## Steady coagulation spectrum fed by continuous precursor oxidation

Tetraethyl orthosilicate (TEOS), Si(OC$_2$H$_5$)$_4$, carries one silicon atom per molecule. Its complete oxidation,

$$\mathrm{Si(OC_2H_5)_4 + 12\,O_2 \to SiO_2 + 8\,CO_2 + 10\,H_2O},$$

therefore releases one SiO$_2$ unit, here called the monomer. Consider a parcel of exhaust gas at constant temperature and pressure in which this reaction produces monomers at a constant rate $J$ per unit volume and time. Clusters stick irreversibly when they collide. Let $n_k(t)$ be the number density of clusters that contain $k$ monomers, and let $N=\sum_{k\ge1} n_k$.

**Convention for the kernel.** Clusters of different sizes $i\neq j$ merge at the rate $K n_i n_j$ per volume. Clusters of equal size merge at the rate $\tfrac12 K n_i^2$. The kernel $K$ is the same for all pairs. The balance for each size is then

$$\frac{dn_k}{dt}=J\,\delta_{k1}+\frac K2\sum_{i=1}^{k-1}n_i n_{k-i}-K N n_k ,\qquad n_k(0)=0. \tag{1}$$

The result to be derived has two parts:

$$N(t)=\sqrt{\frac{2J}{K}}\,\tanh\!\left(t\sqrt{\frac{JK}{2}}\right),\qquad
n_k(\infty)\sim\sqrt{\frac{2J}{K}}\;\frac{k^{-3/2}}{2\sqrt\pi}\quad(k\to\infty). \tag{2}$$

The order of limits matters: first $t\to\infty$ at fixed $k$, then $k\to\infty$.

### Number balance and scales

Take a non-negative solution of (1) whose $N$ is bounded on every finite time interval. Multiply (1) by $k$ and sum up to a size $m$. Symmetry turns the gain into $K\sum_{i+j\le m} i\,n_i n_j$, so

$$\frac{d}{dt}\sum_{k\le m}k n_k=J-K\sum_{\substack{i\le m\\ i+j>m}} i\,n_i n_j\le J .$$

Hence $\sum_k k n_k\le Jt$, and the clusters larger than $m$ number at most $Jt/m$. The series for $N$ therefore converges uniformly on finite time intervals. The same holds for the summed gain, because a pair with $i+j>m$ has at least one member larger than or equal to $m/2$. Equation (1) may thus be summed term by term:

$$\frac{dN}{dt}=J+\frac K2N^2-KN^2=J-\frac K2N^2. \tag{3}$$

Each monomer released adds one cluster and each merger removes one. Define

$$\tau=\sqrt{\frac{2}{JK}},\qquad N_\infty=\sqrt{\frac{2J}{K}}=J\tau,\qquad \theta=\frac t\tau .$$

These give $KN_\infty\tau=2$, a relation used in both derivations.

### First derivation: generating function and its poles

**Closing the hierarchy.** For $0\le z<1$ let $G(z,t)=\sum_{k\ge1} n_k z^k$. Multiplying (1) by $z^k$ and summing turns the convolution into a square:

$$\frac{\partial G}{\partial t}=Jz+\frac K2G^2-KNG .$$

Subtract this from (3) and set $F=N-G$. The terms quadratic in the densities combine to $-\tfrac K2(N-G)^2$, and

$$\frac{\partial F}{\partial t}=J(1-z)-\frac K2F^2,\qquad F(z,0)=0. \tag{4}$$

For each $z$ this is a separate equation in time. Its stationary value is $F_s=N_\infty w$ with $w=\sqrt{1-z}$. The solution starts at zero and stays below $F_s$, since by uniqueness it cannot meet the constant solution. Separation of variables gives

$$\int_0^F\frac{dF'}{F_s^2-F'^2}=\frac{1}{F_s}\,\mathrm{artanh}\frac{F}{F_s}=\frac{Kt}{2}.$$

With $KF_s/2=w/\tau$ this becomes

$$F(z,t)=N_\infty\,w\tanh(\theta w). \tag{5}$$

**Total number.** The series $G$ has no constant term, so $G(0,t)=0$ and $N(t)=F(0,t)$. At $z=0$ one has $w=1$, and (5) yields

$$N(t)=N_\infty\tanh\theta ,$$

the first part of (2).

**Spectrum at finite time.** The partial-fraction expansion of the hyperbolic tangent is

$$\tanh y=\sum_{m=1}^\infty\frac{2y}{y^2+a_m^2},\qquad a_m=\left(m-\tfrac12\right)\pi .$$

Insert $y=\theta w$ and use $w^2=1-z$:

$$\frac{F}{N_\infty}=\sum_{m=1}^\infty\frac{2\theta(1-z)}{\theta^2(1-z)+a_m^2}
=\frac2\theta\sum_{m=1}^\infty\left[1-\frac{a_m^2}{a_m^2+\theta^2-\theta^2z}\right].$$

The second term in the bracket is a geometric series in $z$ with positive coefficients:

$$\frac{a_m^2}{a_m^2+\theta^2-\theta^2z}=\frac{a_m^2}{a_m^2+\theta^2}\sum_{k=0}^\infty\left(\frac{\theta^2}{a_m^2+\theta^2}\right)^{k}z^k .$$

Its constant part combines with the 1 to give a summable term $\theta^2/(a_m^2+\theta^2)$. The remaining terms have one sign, so the sums over $m$ and $k$ may be exchanged. For $k\ge1$ the coefficient of $z^k$ in $G=N-F$ is minus that in $F$. Therefore

$$\frac{n_k(t)}{N_\infty}=\frac{2}{\theta^3}\sum_{m=1}^\infty a_m^2\left(1+\frac{a_m^2}{\theta^2}\right)^{-(k+1)} . \tag{6}$$

The mass balance tests this formula. For $b>0$, $\sum_{k\ge1}k(1+b)^{-(k+1)}=b^{-2}$. With $b=a_m^2/\theta^2$ and $\sum_m a_m^{-2}=\tfrac12$,

$$\sum_{k\ge1} k n_k=N_\infty\,2\theta\sum_{m=1}^\infty\frac1{a_m^2}=N_\infty\theta=Jt .$$

Every monomer released is accounted for.

**Steady limit.** Put $x_m=a_m/\theta$. These points are the midpoints of intervals of width $\pi/\theta$, and (6) reads

$$\frac{n_k(t)}{N_\infty}=\frac2\pi\sum_{m=1}^\infty\frac{\pi}{\theta}\,\frac{x_m^2}{(1+x_m^2)^{k+1}} .$$

The summand is integrable on $(0,\infty)$ and has bounded total variation for $k\ge1$. The error of the midpoint sum is at most its width times that variation, so it vanishes as $\theta\to\infty$. Hence

$$c_k\equiv\frac{n_k(\infty)}{N_\infty}=\frac2\pi\int_0^\infty\frac{x^2\,dx}{(1+x^2)^{k+1}}
=\frac{\Gamma(k-\frac12)}{2\sqrt\pi\,\Gamma(k+1)} . \tag{7}$$

The last step is the Beta integral, $\int_0^\infty x^2(1+x^2)^{-(k+1)}dx=\tfrac12\Gamma(\tfrac32)\Gamma(k-\tfrac12)/\Gamma(k+1)$.

**Tail.** Substitute $x=y/\sqrt k$ in the integral of (7):

$$k^{3/2}c_k=\frac2\pi\int_0^\infty y^2\left(1+\frac{y^2}{k}\right)^{-(k+1)}dy .$$

For $k\ge2$ the integrand is bounded by $y^2(1+y^2/2)^{-2}$, because $(1+y^2/k)^{-k}$ decreases with $k$. This bound is integrable, so the limit may be taken inside:

$$\lim_{k\to\infty}k^{3/2}c_k=\frac2\pi\int_0^\infty y^2e^{-y^2}dy=\frac2\pi\cdot\frac{\sqrt\pi}{4}=\frac{1}{2\sqrt\pi}.$$

Multiplication by $N_\infty$ gives the second part of (2).

### Second derivation: linearisation and counting of merger words

This route uses neither a generating function nor partial fractions. It solves (1) size by size and obtains the steady weights by counting.

**Total number.** Define $u(t)=\exp\!\left(\tfrac K2\int_0^tN\,dt'\right)$. Then $u'=\tfrac K2Nu$. A second differentiation, with (3), gives

$$u''=\frac K2\left(N'+\frac K2N^2\right)u=\frac{JK}{2}u=\frac{u}{\tau^2}.$$

The initial values are $u(0)=1$ and $u'(0)=0$, so $u=\cosh\theta$. It follows that

$$N=\frac2K\frac{u'}{u}=\frac{2}{K\tau}\tanh\theta=N_\infty\tanh\theta .$$

**Approach to the steady state.** Write the source of size $k$ as $s_1=J$ and $s_k=\tfrac K2\sum_{i=1}^{k-1}n_in_{k-i}$ for $k\ge2$. Since $(u^2)'=KNu^2$, the factor $u^2$ integrates (1):

$$n_k(t)=\frac{1}{u(t)^2}\int_0^tu(t')^2s_k(t')\,dt' . \tag{8}$$

Suppose that $s_k$ has a positive limit as $t\to\infty$. The denominator diverges, and l'Hôpital's rule gives

$$\lim_{t\to\infty}n_k=\lim_{t\to\infty}\frac{u^2s_k}{KNu^2}=\frac{s_k(\infty)}{KN_\infty}.$$

The supposition holds for $k=1$. If it holds for all sizes below $k$, their densities have positive limits, and so does $s_k$. By induction all $n_k$ converge. With $c_k=n_k(\infty)/N_\infty$ and $KN_\infty^2=2J$, the limits obey

$$c_1=\frac12,\qquad c_k=\frac12\sum_{i=1}^{k-1}c_ic_{k-i}\quad(k\ge2). \tag{9}$$

**Words that solve the recursion.** Consider words made of the letters $+1$ and $-1$. Call a word *good* if its running sum, starting from zero, first reaches $-1$ at its last letter. A good word with $k$ letters $-1$ has $k-1$ letters $+1$ and length $2k-1$. Let $A_k$ be the number of such words.

The one good word with $k=1$ is the single letter $-1$, so $A_1=1$. For $k\ge2$ a good word begins with $+1$. Cut it where the running sum first returns to zero. The piece between the first letter and the cut lowers the sum by one for the first time at its end, so it is good. The piece after the cut is good for the same reason. Conversely, $+1$ followed by any two good words is good. The letters $-1$ are divided between the two pieces, and therefore

$$A_k=\sum_{i=1}^{k-1}A_iA_{k-i}.$$

Each good word records a merger history: $-1$ stands for a monomer, and $+1$ for a merger of the two clusters described by the two words that follow.

Set $c_k=2^{-(2k-1)}A_k$. This gives $c_1=\tfrac12$. The right side of (9) becomes

$$\frac12\sum_{i=1}^{k-1}2^{-(2k-2)}A_iA_{k-i}=2^{-(2k-1)}A_k ,$$

so (9) is satisfied. The recursion fixes all $c_k$ from $c_1$, and no other solution exists.

**Counting by rotation.** Take any word with $k$ letters $-1$ and $k-1$ letters $+1$. Its length is $L=2k-1$, and its running sums $S_q$ end at $S_L=-1$. Let $p$ be the first position between 1 and $L$ at which $S_q$ takes its minimum. Rotate the word so that it starts just after $p$.

- For $q>p$ the new running sum is $S_q-S_p\ge0$.
- For $q<p$, after the wrap, it is $-1+S_q-S_p\ge0$, because $S_q\ge S_p+1$.
- At $q=p$ it is $-1$.

The rotated word is good. No other rotation is good. If a good word is cut after $q$ letters with $0<q<L$, then $S_q\ge0$, and the remaining letters sum to $-1-S_q\le-1$. A rotation that starts with them reaches $-1$ before its last letter.

The $L$ rotations of a word are also distinct. A word that repeated a block $r$ times would have a sum divisible by $r$, and the sum $-1$ permits $r=1$ alone. The $\binom{2k-1}{k}$ words thus fall into classes of $2k-1$ members with one good word each:

$$A_k=\frac{1}{2k-1}\binom{2k-1}{k}.$$

Because $\binom{2k-1}{k}=\tfrac12\binom{2k}{k}$,

$$c_k=\frac{1}{(2k-1)\,4^k}\binom{2k}{k}. \tag{10}$$

**Tail.** Stirling's formula gives $\binom{2k}{k}\sim4^k/\sqrt{\pi k}$. Hence

$$n_k(\infty)=N_\infty c_k\sim\frac{N_\infty}{2k\sqrt{\pi k}}=\sqrt{\frac{2J}{K}}\,\frac{k^{-3/2}}{2\sqrt\pi}.$$

**Agreement of the two spectra.** The identity $\binom{2k}{k}4^{-k}=\Gamma(k+\tfrac12)/[\sqrt\pi\,\Gamma(k+1)]$, with $\Gamma(k+\tfrac12)=(k-\tfrac12)\Gamma(k-\tfrac12)$, turns (10) into (7). The routes agree at each size, not merely in the tail.

### A model exhaust parcel

Take an assumed monomer production $J$ = 10¹⁴ cm$^{-3}$ s$^{-1}$ and an assumed kernel $K$ = 10⁻⁹ cm$^3$ s$^{-1}$. All values below belong to this model. The time scale is $\tau$ = 4.47 ms, and the steady number density is $N_\infty$ = 4.47 × 10¹¹ cm$^{-3}$.

After a residence time of 0.1 s, $\theta$ = 22.4. The mean number of monomers per cluster is $Jt/N=\theta/\tanh\theta$ = 22.4. With a mass of 60.08 amu per SiO$_2$ unit, the suspended silica amounts to 0.998 mg m$^{-3}$.

The table gives $n_k/N_\infty$ from the steady formula (7), from the tail law, and from (6) at this residence time. For $k=1$ the last column uses (8), which integrates to $\tfrac12(\tanh\theta+\theta/\cosh^2\theta)$.

| $k$ | Steady, (7) | Tail law | At residence time |
|---:|---:|---:|---:|
| 1 | 0.500 | 0.282 | 0.500 |
| 10 | 0.00927 | 0.00892 | 0.00927 |
| 100 | 2.83 × 10⁻⁴ | 2.82 × 10⁻⁴ | 3.18 × 10⁻⁴ |
| 1000 | 8.92 × 10⁻⁶ | 8.92 × 10⁻⁶ | 3.20 × 10⁻⁶ |

At $k$ = 10 the density has reached its steady value within one part in a million. At $k$ = 100 it lies above the steady value, and at $k$ = 1000 below it. The approach to the steady state is thus not monotonic at every size: $n_k$ starts from zero, and at $k$ = 100 it passes above its limit.

Equation (6) also supplies the cut-off. Since $a_m\ge\pi/2$, each term falls by at least the factor $1+\pi^2/(4\theta^2)$ when $k$ grows by one. As $k\to\infty$ at fixed time, the term $m=1$ dominates and the spectrum decays exponentially, with an e-folding size

$$k_c=\frac{1}{\ln\left[1+\pi^2/(4\theta^2)\right]} .$$

Here $k_c$ = 203. For large $\theta$, $k_c$ grows as $\theta^2$, whereas the mean size grows as $\theta$. This cut-off keeps the mass equal to $Jt$, although $\sum_k k\,c_k$ diverges for the steady tail.

Each finite-time curve follows the steady spectrum at small $k$, rises above it and then falls towards zero, and this departure moves to larger sizes as time passes. Plotted is $k^{3/2}n_k/N_\infty$ from (6) at three times and from (7) for the steady state, with $J$ = 10¹⁴ cm$^{-3}$ s$^{-1}$ and $K$ = 10⁻⁹ cm$^3$ s$^{-1}$ held fixed. In this scaling the tail law is a horizontal line, which the steady curve approaches from above.

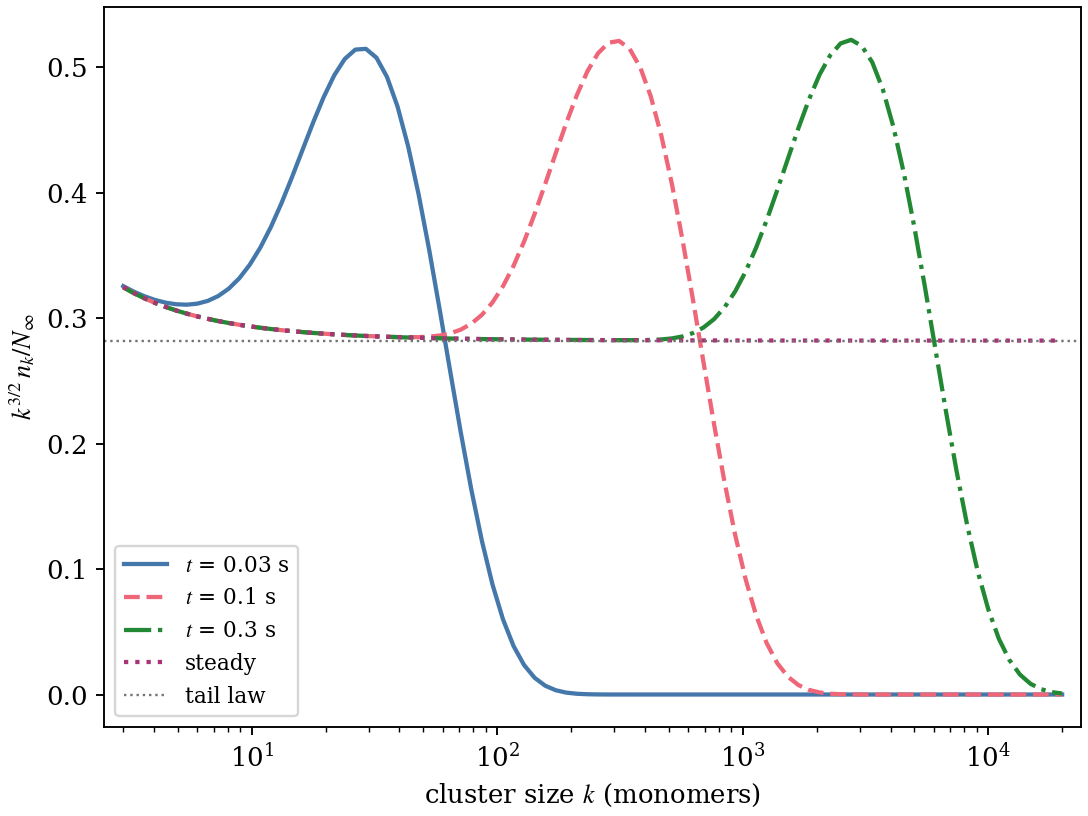

The constant $J$ can be tested against precursor consumption. Let the initial TEOS density be an assumed $C_0$ = 10¹⁶ cm$^{-3}$, and let the oxidation rate be proportional to the TEOS density that remains. The relative drop of $J$ from its initial value then equals the consumed fraction, which is at most $\delta=Jt/C_0$ = 0.100 %. By comparison in (3), $N$ lies between the solutions for constant $J$ and constant $(1-\delta)J$. Their ratio satisfies

$$\frac{\sqrt{1-\delta}\,\tanh(\theta\sqrt{1-\delta})}{\tanh\theta}\ge1-\delta ,$$

because $\tanh$ is concave for positive argument and vanishes at zero. The relative change of $N$ is therefore at most $\delta$.

### What each route assumes

**Both routes** rest on these premises:

- The parcel is well mixed, with no dilution, wall loss, filtration or inflow of clusters.
- Monomers enter at a constant rate $J$, and mergers are binary and irreversible.
- $K$ is independent of cluster size and time, and pair densities factorise into $n_in_j$.
- The solution is non-negative, with $N$ bounded on finite time intervals. The mass bound then justifies (3).

**The first route** also uses the empty initial state in (4). Its closed form (5) needs $J$ and $K$ constant throughout the interval from 0 to $t$. In return it yields the spectrum at every finite time, including the cut-off. Its analytic tools are the partial fractions of $\tanh$, the convergence of a midpoint sum and dominated convergence.

**The second route** uses the empty initial state for $N(t)$, but its steady spectrum does not need it. Let the parcel start with clusters of finite total number $N_0$ and finite total mass. The mass bound becomes the initial mass plus $Jt$, so (3) still holds. Then $u=\cosh\theta+\tfrac12K\tau N_0\sinh\theta$, and $u'/u\to1/\tau$ as before. Equation (8) gains the term $n_k(0)/u^2$, which tends to zero, and (9) follows unchanged. The tools of this route are l'Hôpital's rule, induction over size, the rotation count and Stirling's formula.